# Small-defect scattering in infrared tomography of silicon

## Premises and conventions

I work in SI units with complex amplitudes and the time factor $e^{-i\omega t}$. I treat the crystal as a homogeneous, isotropic, lossless host of real refractive index $n\equiv n_{\mathrm{Si}}>1$, unbounded as far as the scattering is concerned. The symbol $\lambda$ means the vacuum wavelength, so the wavenumber in the host is

$$k=\frac{n\omega}{c}=\frac{2\pi n}{\lambda}.$$

The defect is a homogeneous, uncharged sphere of radius $a$ with a sharp boundary and a local relative permittivity $\varepsilon_p=\varepsilon'+i\varepsilon''$. It is either transparent ($\varepsilon''=0$, $\varepsilon'>0$) or absorbing ($\varepsilon''>0$). Both media are linear and non-magnetic. I define the relative index $m$ and the size parameter $q$ by

$$m^2=\frac{\varepsilon_p}{n^2},\qquad q=ka .$$

By "small" I mean $q\ll1$ and $|m|q\ll1$: the law I am after is the leading term as $q\to0$ at fixed $m$.

The incident wave travels along $x$ and is polarised along $z$, with field $E_0\hat{\mathbf z}\,e^{ikx}$ and intensity

$$I_0=\tfrac12\,n\varepsilon_0c\,|E_0|^2 .$$

Both $E_0$ and $I_0$ are values inside the crystal. A cross-section is a power divided by $I_0$. The origin is the centre of the sphere, and $\theta$ is the polar angle measured from $z$.

## Problem 1. The field inside the sphere

*Find the field inside a small sphere and the disturbance that the sphere produces close to itself.*

**Solution.** In the small-sphere limit the phase of the wave is uniform across the defect and induction drops out of the near field. I can then write $\mathbf E=-\nabla\Phi$, with $\Phi$ obeying Laplace's equation in each medium. At $r=a$ the potential and the normal component of the electric displacement are continuous.

I expand $\Phi$ in Legendre polynomials of $\cos\theta$. The boundary conditions do not mix different orders $\ell$, and the applied field drives $\ell=1$. The exterior $\ell=0$ term vanishes because the sphere is uncharged. For $\ell\ge2$ the matching equations are homogeneous, with a determinant proportional to $\ell m^2+\ell+1$. This is nonzero for the permittivities I have admitted, so those terms vanish too. What remains is

$$\Phi_{\rm in}=-E_{\rm in}\,r\cos\theta,\qquad \Phi_{\rm out}=-E_0\,r\cos\theta+\frac{B\cos\theta}{r^2}.$$

The two continuity conditions, the second divided by $\varepsilon_0n^2$, read

$$E_{\rm in}=E_0-\frac{B}{a^3},\qquad m^2E_{\rm in}=E_0+\frac{2B}{a^3}.$$

Solving them, I get

$$E_{\rm in}=\frac{3E_0}{m^2+2},\qquad B=a^3KE_0,\qquad K\equiv\frac{m^2-1}{m^2+2}. \tag{1}$$

The interior field is uniform and parallel to $z$. The exterior disturbance is that of a point dipole, and the material of the defect enters it through the contrast factor $K$, which vanishes for $m=1$.

## Problem 2. From the dipole to the cross-section

*Find the wave radiated by the polarised sphere, and from it the differential and total scattering cross-sections.*

**Solution.** I rewrite Maxwell's equations as those of the uniform host with an extra source inside the sphere. The source is the polarisation in excess of what the host would have carried in the same field, $\varepsilon_0(\varepsilon_p-n^2)E_{\rm in}$. Its volume integral is the dipole moment along $z$:

$$p=\frac{4\pi a^3}{3}\,\varepsilon_0n^2(m^2-1)\,\frac{3E_0}{m^2+2}=4\pi\varepsilon_0n^2a^3KE_0 . \tag{2}$$

A dipole $p$ in the host has the near potential $p\cos\theta/(4\pi\varepsilon_0n^2r^2)$, so (2) reproduces the coefficient $B$ in (1).

The excess current integrates to $-i\omega p\,\hat{\mathbf z}$. Since $q\ll1$, all parts of the sphere radiate in phase, and the retarded vector potential in the host is

$$\mathbf A=-\frac{i\omega\mu_0\,p}{4\pi}\,\frac{e^{ikr}}{r}\,\hat{\mathbf z}.$$

For $kr\gg1$ the electric field is $i\omega$ times the part of $\mathbf A$ transverse to the line of sight. The transverse part of $\hat{\mathbf z}$ has length $\sin\theta$. With $\mu_0\omega^2=k^2/(\varepsilon_0n^2)$ I find

$$|E_s|=\frac{\mu_0\omega^2|p|}{4\pi r}\sin\theta=\frac{k^2a^3|K|\,|E_0|}{r}\sin\theta .$$

The scattered and incident waves travel in the same medium, so their intensities carry the same factor $\tfrac12n\varepsilon_0c$. The power per unit solid angle divided by $I_0$ is therefore

$$\frac{d\sigma}{d\Omega}=\frac{r^2|E_s|^2}{|E_0|^2}=k^4a^6|K|^2\sin^2\theta . \tag{3}$$

The angular integral is $2\pi\int_0^\pi\sin^3\theta\,d\theta=8\pi/3$, which gives the scattering law

$$\boxed{\;\sigma=\frac{8\pi}{3}\left(\frac{2\pi n_{\mathrm{Si}}}{\lambda}\right)^4a^6\left|\frac{m^2-1}{m^2+2}\right|^2\;} \tag{4}$$

The host index enters twice: it shortens the wavelength to $\lambda/n$, and it is the reference against which the contrast is measured. At fixed $m$ the cross-section is proportional to the square of the defect's volume.

## Problem 3. What the detector measures

*A lens in air, of numerical aperture $\mathrm{NA}$, looks along $y$, at right angles to both the beam and its polarisation, through a flat crystal face normal to $y$. Find the signal from one defect, and the condition for two defects to give equal signals.*

**Solution.** I take the face to lie in the far field of the defect, and I leave out light that is reflected back onto the defect. A constant factor $\eta$, uniform over the accepted rays, stands for the transmission of the face and the optics. With the index of air set to 1, Snell's law gives the half-angle $\beta$ of the accepted cone inside the crystal:

$$n\sin\beta=\mathrm{NA}.$$

Let $\gamma$ be the angle of a ray from the $y$ axis and $\varphi$ its azimuth about that axis, counted from $z$. Then $\cos\theta=\sin\gamma\cos\varphi$. By (3), the fraction of the scattered power that enters the cone is

$$f=\frac{3}{8\pi}\int_0^\beta\!\!\int_0^{2\pi}\left(1-\sin^2\gamma\cos^2\varphi\right)\sin\gamma\,d\varphi\,d\gamma .$$

The azimuthal integral of the bracket is $\pi(1+\cos^2\gamma)$, and the remaining integral gives

$$f=\frac{4-3\cos\beta-\cos^3\beta}{8}. \tag{5}$$

The detected power is

$$S=\eta fI_0\,\sigma=\left[\frac{8\pi}{3}\,\eta fI_0k^4\right]\left(a^3|K|\right)^2 . \tag{6}$$

The bracket contains no property of the defect. Two defects under the same illumination, seen through the same optics, give equal signals when their products $a^3|K|$ are equal, that is, when

$$\frac{a_2}{a_1}=\left|\frac{K_1}{K_2}\right|^{1/3}. \tag{7}$$

A calibrated signal thus fixes $a^3|K|$, and I need a value of $|K|$ from elsewhere to turn it into a radius. Changing the aperture cannot separate the two factors, because the angular pattern in (3) is the same for every small sphere. At known $K$ the radius varies as $S^{1/6}$, so doubling the signal corresponds to a radius larger by 12.2 %.

## Problem 4. Voids and oxide precipitates

*Show that a void and a transparent oxide precipitate of index $n_{\rm ox}$, with $1<n_{\rm ox}<n$, have different sizes when their signals are equal. Evaluate the difference for a model.*

**Solution.** A void has $\varepsilon_p=1$ and the precipitate has $\varepsilon_p=n_{\rm ox}^2$, so

$$K_v=-\frac{n^2-1}{2n^2+1},\qquad K_{\rm ox}=-\frac{n^2-n_{\rm ox}^2}{2n^2+n_{\rm ox}^2}. \tag{8}$$

Both defects have $0<m^2<1$. In that interval

$$|K|=\frac{1-m^2}{2+m^2},\qquad \frac{d|K|}{d(m^2)}=-\frac{3}{(2+m^2)^2}<0 .$$

The contrast falls steadily from the limit $1/2$ at $m^2\to0$ to zero at $m^2=1$. The oxide has the larger $m^2$, hence $|K_{\rm ox}|<|K_v|<1/2$. By (7), **the precipitate is larger than the void that gives the same signal.**

For numbers I use a model host with an assumed index $n$ = 3.5 to stand for silicon, and a model oxide with an assumed index $n_{\rm ox}$ = 1.5. The results belong to this model. Equation (8) gives $K_v$ = −0.441 and $K_{\rm ox}$ = −0.374.

At equal radius the void's signal is 1.39 times the precipitate's. At equal signal the precipitate's radius is 1.057 times the void's, and its volume is 1.18 times the void's. If I read a precipitate's signal with the void's contrast, I underestimate its volume by that last factor.

## Problem 5. An absorbing particle

*Express the contrast for complex $\varepsilon_p$, find when it reaches unity, and find the absorption cross-section.*

**Solution.** Multiplying the numerator and denominator of $K$ by $n^2$ gives $K=(\varepsilon_p-n^2)/(\varepsilon_p+2n^2)$. With the abbreviation $D=(\varepsilon'+2n^2)^2+\varepsilon''^2$, I obtain

$$|K|^2=\frac{(\varepsilon'-n^2)^2+\varepsilon''^2}{D},\qquad \operatorname{Im}K=\frac{3n^2\varepsilon''}{D}. \tag{9}$$

When I subtract 1 from the first expression, $\varepsilon''$ cancels in the numerator:

$$|K|^2-1=-\frac{3n^2\,(2\varepsilon'+n^2)}{D}.$$

Thus $|K|\ge1$ when $\varepsilon'\le-n^2/2$, whatever the value of $\varepsilon''$. Since $|K_v|<1/2$, equation (7) shows that such a particle gives the signal of a void whose radius is more than $2^{1/3}$ times its own, and whose volume is more than twice its own.

The time-averaged power dissipated per unit volume is $\tfrac12\omega\varepsilon_0\varepsilon''|E_{\rm in}|^2$. I multiply by the volume of the sphere, insert (1), and divide by $I_0$. Using $\omega/(nc)=k/n^2$ and $|m^2+2|^2=D/n^4$, I get

$$\sigma_{\rm abs}=\frac{k\,\varepsilon''}{n^2}\,\frac{4\pi a^3}{3}\,\frac{9n^4}{D}=4\pi ka^3\operatorname{Im}K . \tag{10}$$

The ratio of scattered to absorbed power is then

$$\frac{\sigma}{\sigma_{\rm abs}}=\frac23\,q^3\,\frac{|K|^2}{\operatorname{Im}K}.$$

It tends to zero with $q$, so a sufficiently small absorbing sphere removes more light from the beam by absorption than by scattering. The detector of Problem 3 receives scattered light, and its signal remains (6), with $|K|^2$ taken from (9).

## Problem 6. The dipole wave at finite size

*Recover (4) from the electric-dipole term of Mie's solution, and obtain the factor by which this term departs from (4) at finite $q$.*

**Solution.** Mie's solution holds for a plane wave on a homogeneous sphere of any radius in a lossless host. For non-magnetic media its electric-dipole partial wave has the $\sin^2\theta$ pattern of (3) and the cross-section

$$\sigma_1=\frac{6\pi}{k^2}|M_1|^2,\qquad M_1=\frac{m\,\psi(mq)\,\psi'(q)-\psi(q)\,\psi'(mq)}{m\,\psi(mq)\,\xi'(q)-\xi(q)\,\psi'(mq)}. \tag{11}$$

Here a prime on a function denotes its derivative with respect to its argument, and the Riccati–Bessel functions of order one are

$$\psi(u)=\frac{\sin u}{u}-\cos u,\qquad \xi(u)=-e^{iu}\left(1+\frac{i}{u}\right).$$

For small argument their leading terms are $\psi\simeq u^2/3$ and $\xi\simeq-i/u$, with $\psi'\simeq2u/3$ and $\xi'\simeq i/u^2$. I need these at both $u=q$ and $u=mq$, which is where the two smallness premises enter. The numerator of $M_1$ becomes $\tfrac29mq^3(m^2-1)$ and the denominator becomes $\tfrac{i}{3}m(m^2+2)$. Therefore

$$M_1\simeq-\frac{2i}{3}\,q^3K,\qquad \sigma_1\simeq\frac{6\pi}{k^2}\cdot\frac49\,q^6|K|^2=\frac{8\pi}{3}k^4a^6|K|^2,$$

which is (4). At finite size the electric-dipole cross-section differs from (4) by the factor

$$\rho=\frac{\sigma_1}{\sigma}=\frac{9\,|M_1|^2}{4\,q^6|K|^2}. \tag{12}$$

## Problem 7. A copper-silicide particle

*A copper-silicide particle of radius 15 nm in silicon is illuminated at a vacuum wavelength of 1320 nm. The intensity at the particle is 100 W/mm², and the lens has a numerical aperture of 0.5. Find the cross-sections, the signal, and the radii of the void and of the oxide precipitate that give the same signal.*

**Solution.** I keep the model host and oxide of Problem 4. I represent the silicide by an absorbing sphere with the assumed values $\varepsilon'$ = −20 and $\varepsilon''$ = 30, and I take an assumed transmission $\eta$ = 0.5. All the numbers below are those of this model.

**Size parameters.** The wavelength in the host is $\lambda/n$ = 377 nm, so $k$ = 0.0167 nm⁻¹. This gives $q$ = 0.250 and $|m|q$ = 0.429. I first evaluate the leading-order law and then apply Problem 6 at these values.

**Cross-sections.** From (9), $|K|^2$ = 2.11 and $\operatorname{Im}K$ = 1.20. The contrast exceeds unity, as it must, since the assumed $\varepsilon'$ lies below $-n^2/2$. The scattering law (4) gives

$\sigma$ = **15.5 nm²**,

which is 2.19 % of the geometrical cross-section $\pi a^2$. Equation (10) gives $\sigma_{\rm abs}$ = 847 nm². At leading order the particle absorbs 54.6 times as much power as it scatters.

**Signal.** The cone inside the crystal has a half-angle of 8.21°, and by (5) it collects 0.765 % of the scattered power. Equation (6) then gives $S$ = 5.93 × 10⁻¹² W.

**Equivalent sizes.** I use (4) to compare the three kinds of sphere at the same radius, and (7) to find the radii at which their signals match the particle's.

The radius $a$ runs along the horizontal axis of the plot, which shows the leading-order cross-section (4) of the three model spheres at $\lambda$ = 1320 nm and $n$ = 3.5. On logarithmic axes the $a^6$ law gives parallel lines, offset only by their values of $|K|^2$. The horizontal line marks the particle's cross-section, and hence its signal, which the silicide reaches at 15 nm, the void at 22.3 nm and the oxide at 23.6 nm.

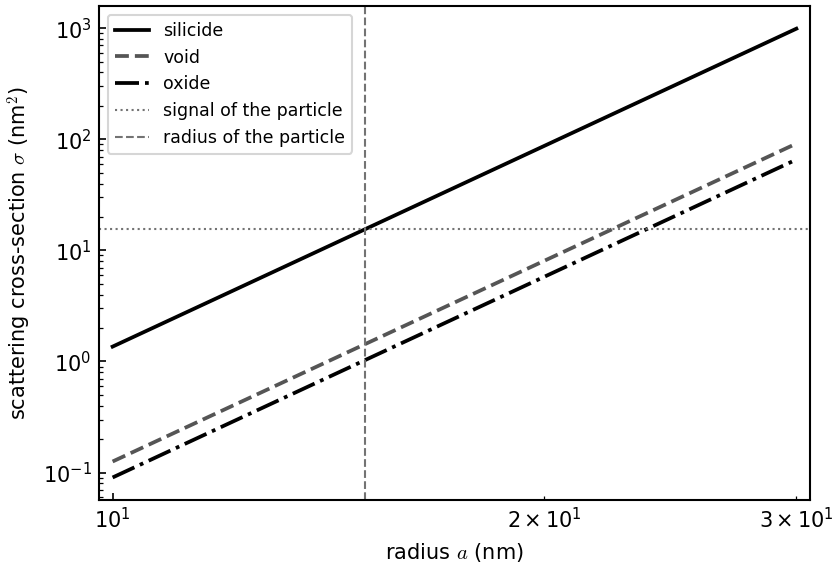

| Model sphere | $\lvert K\rvert^2$ | $\sigma$ at radius 15 nm (nm²) | Radius for equal signal (nm) | $q$ at that radius |
|---|---|---|---|---|
| Silicide | 2.11 | 15.5 | 15 | 0.250 |
| Void | 0.195 | 1.43 | 22.3 | 0.372 |
| Oxide | 0.140 | 1.03 | 23.6 | 0.393 |

**Finite size.** For the silicide sphere, (12) gives $\rho$ = 1.03. To match the electric-dipole signals at finite size, I solve numerically for the void and oxide radii at which $\sigma_1$ of (11) equals the particle's. They are 23.0 nm and 24.3 nm, larger than the leading-order radii by 3.0 % and 3.1 %. The order of the three sizes is unchanged: the silicide sphere is the smallest and the oxide sphere the largest.

**Result.** By the small-defect law, the model silicide particle of radius 15 nm scatters 10.8 times as strongly as a void of its own size. Its signal is that of a void of radius 22.3 nm or of an oxide precipitate of radius 23.6 nm. Reading that signal with the void's contrast overestimates the particle's radius by a factor of 1.49 and its volume by a factor of 3.29.